CONDUCTANCE OF A LUTTINGER WIRE BETWEEN FERMI-LIQUID LEADS

1. Premises and conventions

• h = 2πħ, e > 0, and the electron charge is −e. Harmonic quantities vary as exp(−iωt).
• The conductor has N channels. Each has a right-moving and a left-moving branch with linear dispersion and speed v(x) > 0.
• ρ_a(x) is the electron number density of channel a, measured from the uniform neutral background. The total is ρ = Σ_a ρ_a.
• The interaction is short-ranged and acts on the total density: H_int = ½ ∫ g(x) ρ² dx with g ≥ 0.
• There is no backscattering and no scattering between channels, neither in the wire nor at the contacts.
• v and g are piecewise smooth and bounded, and v is bounded away from zero. Outside a finite interval x₁ < x < x₂ both are constant; these outer parts are the leads. Fermi-liquid leads are modelled by g = 0 there.
• W(x,t) is an applied potential energy per electron. It equals W_L everywhere left of x₁ and W_R everywhere right of x₂.

To show: for equal leads the dc conductance depends on the lead parameter alone, and it is N e²/h for Fermi-liquid leads, whatever the interaction in the wire.

2. Hamiltonian

Bosonisation of linear branches uses fields φ_a and Π_a with

[φ_a(x), Π_b(y)] = iħ δ_ab δ(x−y),  ρ_a = ∂xφ_a/π.

Up to a constant, the Hamiltonian is

H = Σ_a ∫ [ πvΠ_a²/(2ħ) + ħv(∂xφ_a)²/(2π) ] dx + ∫ [ ½gρ² + Wρ ] dx. (1)

Check of the gradient term by filling states. A static density ρ_a puts ρ_a/2 on each branch, so each Fermi point moves outwards by k = πρ_a. The energy per length is

2 ∫₀^k ħvk′ dk′/(2π) = ħvk²/(2π) = πħvρ_a²/2,

which equals ħv(∂xφ_a)²/(2π).

3. Wave equation of the total density

Heisenberg's equations from (1) are

∂tφ_a = πvΠ_a/ħ,
∂tΠ_a = ∂x[ ħv ∂xφ_a/π + (gρ + W)/π ].

Eliminate Π_a:

(1/v) ∂t²φ_a = ∂x[ v ∂xφ_a + (gρ + W)/ħ ]. (2)

The difference of two channels, φ_a − φ_b, contains neither g nor W. It travels at speed v and carries no total density.

Sum (2) over a. With φ = Σ_a φ_a and ρ = ∂xφ/π,

(1/v) ∂t²φ = ∂x[ (v + Ng/(πħ)) ∂xφ + NW/ħ ].

Define u and K by

uK = v,  u/K = v + Ng/(πħ).

Dividing and multiplying these two relations gives

K = [1 + Ng/(πħv)]^(−1/2),  u = v/K. (3)

Hence 0 < K ≤ 1, and K = 1 where g = 0. The wave equation becomes

(1/(uK)) ∂t²φ = ∂x[ (u/K) ∂xφ + NW/ħ ]. (4)

The particle current is

j = −∂tφ/π, (5)

since then ∂tρ + ∂xj = 0. Equation (4) is linear, so expectation values obey it too. From here on, φ, ρ and j denote expectation values. The temperature does not enter (4).

4. The dc conductance for arbitrary u(x), K(x)

Let W oscillate at frequency ω and take ω → 0 at the end. Define

s = (u/K) ∂xφ + NW/ħ.

For harmonic time dependence (5) reads j = iωφ/π. Equation (4) then splits into two first-order equations:

∂xj = iω (K/(πu)) (s − NW/ħ),
∂xs = iωπ j/(uK). (6)

The coefficients are bounded, so j and s are continuous even where u, K or W jumps.

Boundary conditions. W is uniform in each lead, so no wave is generated there. Before the drive is switched on there is no disturbance, so causality leaves outgoing waves alone.

Left lead: φ ∝ exp[−iω(t + x/u)], so (u/K)∂xφ = −iωφ/K = −πj/K.
Right lead: φ ∝ exp[−iω(t − x/u)], so (u/K)∂xφ = +iωφ/K = +πj/K.

With lead parameters K_l and K_r,

s(x₁) + πj(x₁)/K_l = NW_L/ħ,
s(x₂) − πj(x₂)/K_r = NW_R/ħ. (7)

Limit ω → 0. By (6), the values (j, s) at x₂ depend continuously on ω and on the values at x₁. At ω = 0 both right-hand sides of (6) vanish, so j and s are uniform. Conditions (7) are then two linear equations for the two constants j and s. Their determinant has magnitude π(1/K_l + 1/K_r), which is not zero. The solution is therefore unique and is reached continuously. Subtracting the two conditions gives

j = N (W_L − W_R) / [πħ (1/K_l + 1/K_r)]. (8)

No property of the region between x₁ and x₂ has survived. For equal leads, K_l = K_r = K_lead,

j = N K_lead (W_L − W_R)/h. (9)

Electrical form. The electric current is I = −ej, and the voltage between the leads is V = −(W_L − W_R)/e. The two minus signs cancel:

G = I/V = N K_lead e²/h. (10)

Fermi-liquid leads have K_lead = 1:

G = N e²/h. (11)

Two consequences:

• If the interaction never ends, so that K_lead = K, then (10) gives NKe²/h. The factor K belongs to the leads.

• For a static density shared equally by the channels, the internal energy per length is πħuρ²/(2NK). Its derivative with respect to ρ, plus W, is ħs/N, which is the local electrochemical potential. Since s is uniform, this potential does not drop along the wire. Adding the two conditions (7) for equal leads gives ħs/N = (W_L + W_R)/2.

5. A sharp contact

Now set W = 0 and follow a pulse. In a uniform region a right-moving wave φ = f(t − x/u) has ∂xφ = πj/u, so (u/K)∂xφ = πj/K. A left-moving wave has (u/K)∂xφ = −πj/K.

Let a pulse come from a region with K₁ and meet an abrupt change to K₂. Let R be the reflected and T the transmitted fraction of its electron number. The reflected pulse moves backwards, so its current is −R times the incident current. Continuity of j and of (u/K)∂xφ gives

1 − R = T,  (1 + R)/K₁ = T/K₂.

The solution is

R = (K₁ − K₂)/(K₁ + K₂),  T = 2K₂/(K₁ + K₂). (12)

Take Fermi-liquid leads and a uniform wire with parameter K, and define

r = (1 − K)/(1 + K). (13)

Lead → wire: R = r, T = 1 − r.
Wire → lead: R = −r, T = 1 + r.

The sign depends on the side. For K < 1 a pulse of excess electrons arriving from a lead is partly reflected as an excess. The same pulse arriving from inside the wire is reflected as a deficit, and more electrons leave than arrived.

6. Echoes

The wire occupies 0 < x < L. A short pulse carrying one unit of excess number reaches x = 0 from the left lead at t = 0.

Right lead. The pulse enters with factor 1 − r, makes n round trips with two internal reflections each, and leaves with factor 1 + r. The n-th emission is

q_n = (1 − r)(−r)^(2n)(1 + r) = (1 − r²) r^(2n),  t_n = (2n + 1)L/u,  n = 0, 1, 2, … (14)

Successive emissions are 2L/u apart. Since r < 1, the geometric series converges:

Σ_n q_n = (1 − r²)/(1 − r²) = 1. (15)

Left lead. The direct reflection is r. At t = 2nL/u with n = 1, 2, … there follow

(1 − r)(−r)^(2n−1)(1 + r) = −(1 − r²) r^(2n−1),

which sum to −r. The total returned to the left lead is r − r = 0. Each contact reflects, yet the completed sequence transmits the whole pulse.

Contacts that are not sharp. The total number passing a point is the ω = 0 Fourier component of j. At ω = 0 both j and s are uniform for any profile. Let the incident and reflected currents in the left lead be j_i and j_r. With K = 1 in both leads, continuity gives

j_i + j_r = j,  j_i − j_r = j,

so j_r = 0. The profile changes the time course of the echoes but not their sum.

7. The same conductance from reservoirs

Let the left reservoir fill the incoming states of its non-interacting lead up to μ + δμ, while the right reservoir stays at μ. One linear branch carries the particle flux dE/h per energy interval. With the Fermi function f, the extra incoming flux is

(N/h) ∫ [f(E − μ − δμ) − f(E − μ)] dE = N δμ/h. (16)

The integral equals δμ at every temperature, because it is the area between two identical steps displaced by δμ. By (15) the steady flux is fully transmitted, so j = N δμ/h. With δμ = e|V| the current has magnitude N e²|V|/h, in agreement with (11).

Switch-on. Let this extra flux begin to arrive at x = 0 at t = 0. After emission n and before emission n + 1, the current in the right lead is the partial sum

I_n = (N e²|V|/h) Σ_{m=0}^{n} q_m = (N e²|V|/h) (1 − r^(2n+2)). (17)

8. What dc means for the uniform wire

For an incident harmonic wave, emission n acquires the phase factor exp[i(2n + 1)θ] with θ = ωL/u. The ratio of the transmitted current at x = L to the incident current at x = 0 is

t(ω) = (1 − r²) e^(iθ) / (1 − r² e^(2iθ)). (18)

The squared modulus of the denominator is

1 − 2r² cos 2θ + r⁴ = (1 − r²)² + 4r² sin²θ.

From (13), 2r/(1 − r²) = ½(1/K − K). Therefore

|t|² = 1 / { 1 + ¼(1/K − K)² sin²θ }. (19)

At ω = 0 this is 1 for every K. The first minimum lies at θ = π/2, that is at frequency u/(4L), where |t|² = 4/(K + 1/K)². The interaction in the wire thus enters the finite-frequency response and drops out of the dc limit.

All curves start from |t|² = 1 at θ = 0, however deep their minimum at θ = π/2. They show (19) against θ/π for three fixed values of K in the wire, with Fermi-liquid leads. The smaller K is, the deeper are the minima and the narrower the peaks at whole multiples of π.

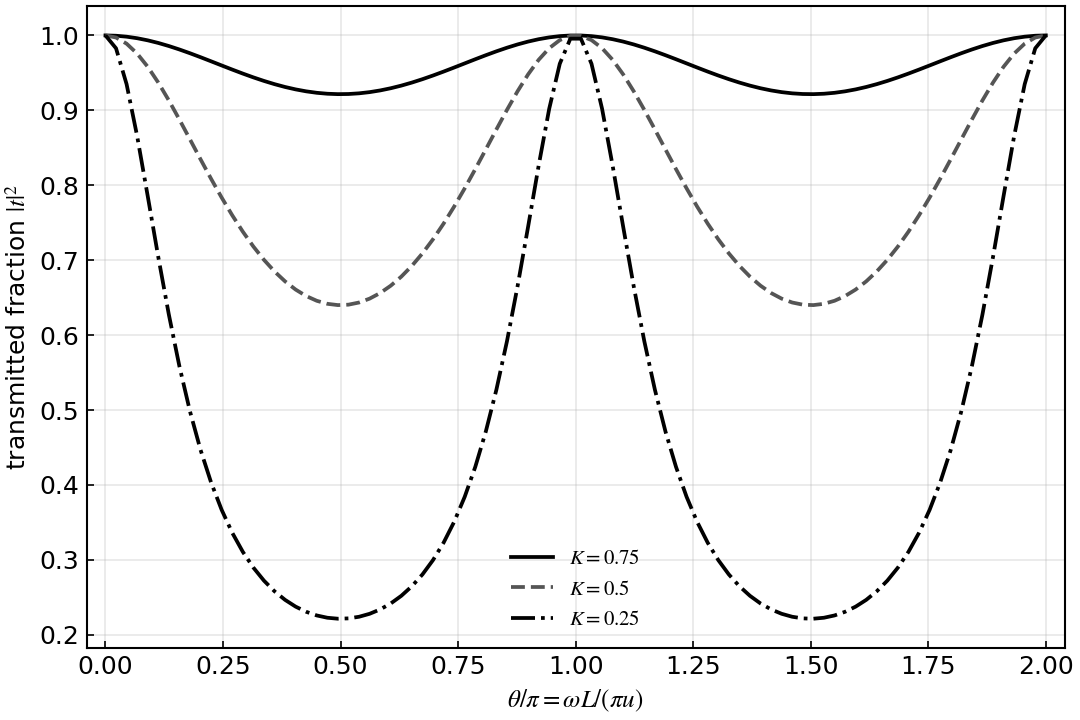

9. Numerical illustration: carbon nanotube channel with Pd contacts

Model. The nanotube is represented by an assumed number N = 4 of channels, two spins times two valleys. The Pd source and drain are represented by non-interacting leads joined to it by sharp changes of g, without backscattering of single electrons. Assumed parameters of the model are v = 8 × 10⁵ m/s in wire and leads, K = 0.25 in the wire, and L = 1000 nm. The applied voltage is 10 mV.

Coupling. Equation (3) solved for g gives

g = πħv(1/K² − 1)/N = 6.20 eV nm.

Dc result. From (11),

G = 4e²/h = 1.55 × 10⁻⁴ S,  1/G = 6450 Ω.

The steady current is 1.55 × 10⁻⁶ A. Had the interaction continued unchanged into the leads, (10) would give 3.87 × 10⁻⁵ S instead.

Pulse data. The density wave travels at u = v/K = 3.20 × 10⁶ m/s. The reflection coefficient is r = 0.600. One transit takes L/u = 0.312 ps, and successive echoes are 2L/u = 0.625 ps apart.

Current in the drain lead after switch-on, from (14) and (17):

n | t_n (ps) | q_n | I_n (A)
0 | 0.312 | 0.640 | 9.92 × 10⁻⁷
1 | 0.938 | 0.230 | 1.35 × 10⁻⁶
2 | 1.56 | 0.0829 | 1.48 × 10⁻⁶
3 | 2.19 | 0.0299 | 1.52 × 10⁻⁶

The partial sums rise towards the steady current. The first minimum of |t|² lies at u/(4L) = 8.00 × 10¹¹ Hz and equals 0.221. In this model K sets the echo amplitudes and, with v and L, their timing, while the dc conductance remains 4e²/h.